Subject: Diborane dissociation and the order of boron doping

Dear colleague,

When BH₃ supplies the boron, the answer to "how much more doping do I get from more diborane?" depends on how far the diborane has dissociated. The five problems below lead from the gas equilibrium to your concentrated pulse for a delta layer.

My premises are these. The gases are ideal and at one fixed temperature. B₂H₆ and BH₃ are the only boron species in the gas, and they are in equilibrium through B₂H₆ ⇌ 2 BH₃. Boron uptake is proportional to the BH₃ pressure. I write p₁ for the pressure of BH₃, p₂ for that of B₂H₆, and K = p₁²/p₂, so K has the unit of pressure. "Order" means the logarithmic slope of the uptake against the supplied diborane pressure p₀.

PROBLEM 1. The BH₃ pressure

Diborane at pressure p₀ is put into a rigid vessel and comes to equilibrium without a change of temperature. Find p₁.

Solution. At fixed volume and temperature, pressures count molecules. Each BH₃ carries half the boron of a B₂H₆, so conservation of boron gives

p₂ + p₁/2 = p₀.

Insert p₂ = p₁²/K and multiply by K:

p₁² + (K/2) p₁ − K p₀ = 0.

The product of the two roots is −K p₀, so one root is positive and the other negative. The positive one is

p₁ = (K/4)(s − 1), with s = √(1 + 16p₀/K).

Since s² − 1 = 16p₀/K, the same result reads

p₁ = 4p₀/(s + 1).

The dissociated fraction of the diborane is therefore α = p₁/(2p₀) = 2/(s + 1).

PROBLEM 2. The two limiting laws

Find p₁ for p₀ ≪ K and for p₀ ≫ K, and the pressure at which the two laws cross.

Solution. For p₀/K → 0, s tends to 1, and the second form of p₁ gives

p₁ → 2p₀ (first order).

Nearly every diborane molecule has then split in two. For p₀/K → ∞, s approaches 4√(p₀/K), and

p₁ → √(K p₀) (half order).

Most of the boron then stays in B₂H₆, so p₂ is close to p₀ and the equilibrium supplies the square root.

The laws cross where 2p₀ = √(K p₀), which gives p₀ = K/4. Both lie above the true p₁: the boron balance gives p₁ < 2p₀, and p₂ < p₀ gives p₁ < √(K p₀). At the crossing s = √5, and the true p₁ is 0.618 times the value the two laws share.

PROBLEM 3. Where the order changes

Find the order n = d ln p₁/d ln p₀ at any p₀, and the pressure at which it is halfway between 1 and 1/2.

Solution. From s² = 1 + 16p₀/K,

ds/d ln p₀ = (s² − 1)/(2s).

Since ln p₁ = ln(s − 1) + constant,

n = [1/(s − 1)] · (s² − 1)/(2s) = (s + 1)/(2s) = 1/2 + 1/(2s).

With s + 1 = 2/α this becomes

n = 1/(2 − α).

So the order is fixed by the dissociated fraction: 1 for complete dissociation, falling towards 1/2 as α goes to zero.

Halfway means n = 3/4, hence s = 2 and p₀ = (3/16)K. Two thirds of the diborane is dissociated there. For a chosen order n between 1/2 and 1, solve for the pressure:

p₀ = (K/16)[1/(2n − 1)² − 1].

Some points on the curve:

p₀ = K/16: n = 0.854
p₀ = (3/16)K: n = 3/4
p₀ = K/4: n = 0.724
p₀ = 6.19 K: n = 0.55

The change is gradual. At K/16 the order is still nearer to 1 than to 1/2, and half order is the limit for p₀ far above K/16.

The order slides smoothly from first order towards half order over several decades of pressure, with no sharp boundary at the marked halfway point. The curve shows n against p₀/K for the rigid vessel of Problem 1 at fixed temperature; with the pressure scaled in this way, it is the same for every K.

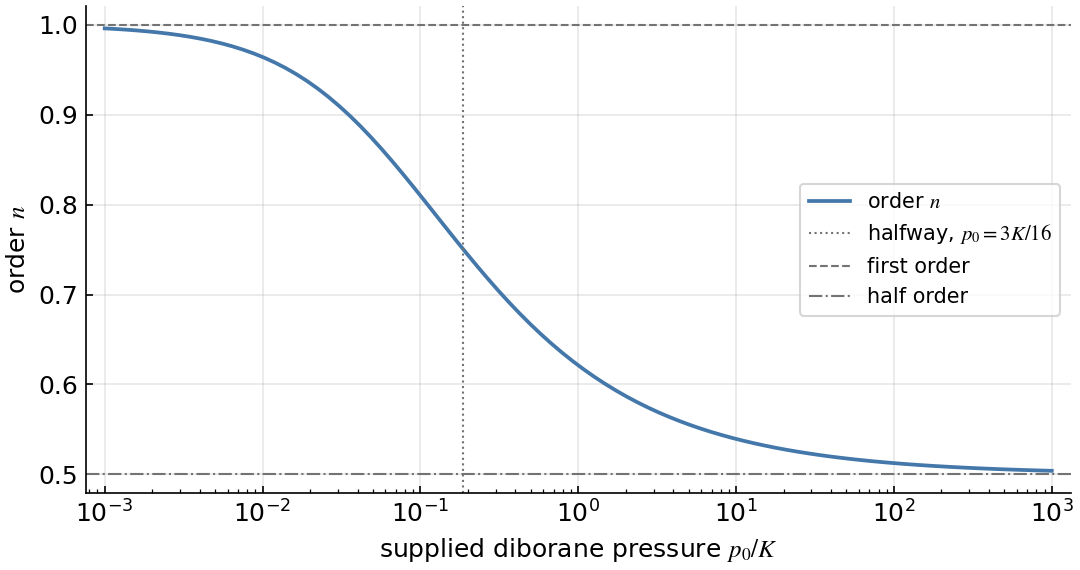

PROBLEM 4. A concentrated feed at constant total pressure

Your reactor holds the total pressure P constant. The feed contains a mole fraction y of diborane, and the rest is a carrier that takes no part in the reaction. Define p₀ = yP, the diborane pressure before dissociation. Find p₁ and its order.

Solution. Dissociation makes more molecules, so at constant P the gas expands and dilutes its own boron. The balance of Problem 1 must be replaced. What expansion leaves unchanged is the ratio of boron to carrier. With carrier pressure P − p₁ − p₂,

(1 − y)(p₂ + p₁/2) = y(P − p₁ − p₂).

Collecting terms gives

p₂ + (1 + y)p₁/2 = yP.

Insert p₂ = p₁²/K and take the positive root:

p₁ = [K(1 + y)/4](s − 1), with s now √(1 + 16yP/[K(1 + y)²]).

For y → 0 at fixed p₀ this returns to Problem 1.

You have two ways to raise p₀, and they give different orders.

(a) Raise P at fixed y. The factor 1 + y is then constant, and the steps of Problem 3 give

n_P = (s + 1)/(2s).

The halfway point moves to p₀ = (3/16)(1 + y)²K.

(b) Raise y at fixed P. Differentiate the balance with respect to y:

[2p₁/K + (1 + y)/2] dp₁/dy = P − p₁/2.

The square bracket equals (1 + y)s/2, and the balance itself gives yP/p₁ = (1 + y)(s + 1)/4. Therefore

n_y = (y/p₁) dp₁/dy = [(s + 1)/(2s)] · [1 − p₁/(2P)].

The last factor is below 1, so at the same starting point raising the fraction gives a lower order than raising the total pressure.

PROBLEM 5. The delta-layer pulse

A silicon surface at 400 °C receives a diborane pulse of 5 s at a total pressure of 100 Pa, with a diborane mole fraction of 0.2 in the feed. Take an assumed K of 1 Pa at this temperature and an assumed probability of 10⁻⁶ that a BH₃ molecule striking the surface leaves its boron there. This probability does not depend on pressure or coverage, and the gas stays in equilibrium at the surface temperature throughout the pulse. Find the boron dose, its order, and the change of feed that doubles it.

Solution. The supplied diborane pressure is p₀ = yP = 20 Pa. The halfway pressure from Problem 4(a) is 0.270 Pa, less than a tenth of p₀, so the model pulse lies on the half-order side.

The formulas of Problem 4 give

s = 14.9
p₁ = 4.18 Pa
p₂ = 17.5 Pa.

Kinetic theory gives the impact rate of BH₃ per area as J = p₁/√(2πmk_BT), where T = 673.15 K and m = 13.83 amu is the mass of BH₃. Here

J = 1.14 × 10¹⁹ cm⁻² s⁻¹.

Multiplying by the capture probability and the pulse length gives the dose

N = 5.71 × 10¹³ cm⁻².

At fixed temperature, pulse length and capture probability, N is proportional to p₁ and has the same order:

n_P = 0.533 when you raise the total pressure,
n_y = 0.522 when you raise the diborane fraction.

To double the dose, p₁ must become p₁′ = 2p₁. Solve the balance of Problem 4 for the quantity you change. At fixed P,

y′ = (p₁′²/K + p₁′/2)/(P − p₁′/2) = 0.774,

which is 3.87 times the present fraction. At fixed y,

P′ = [p₁′²/K + (1 + y)p₁′/2]/y = 375 Pa,

which is 3.75 times the present total pressure. A first-order law would ask for a factor of 2 in either case.

The pulse length acts differently. Under the stated premises N is proportional to time, so doubling the pulse to 10 s doubles the dose with the feed unchanged. These numbers belong to the model with its assumed K and capture probability. A different capture probability rescales N but leaves both orders and both feed factors as they are, whereas a different K changes them all.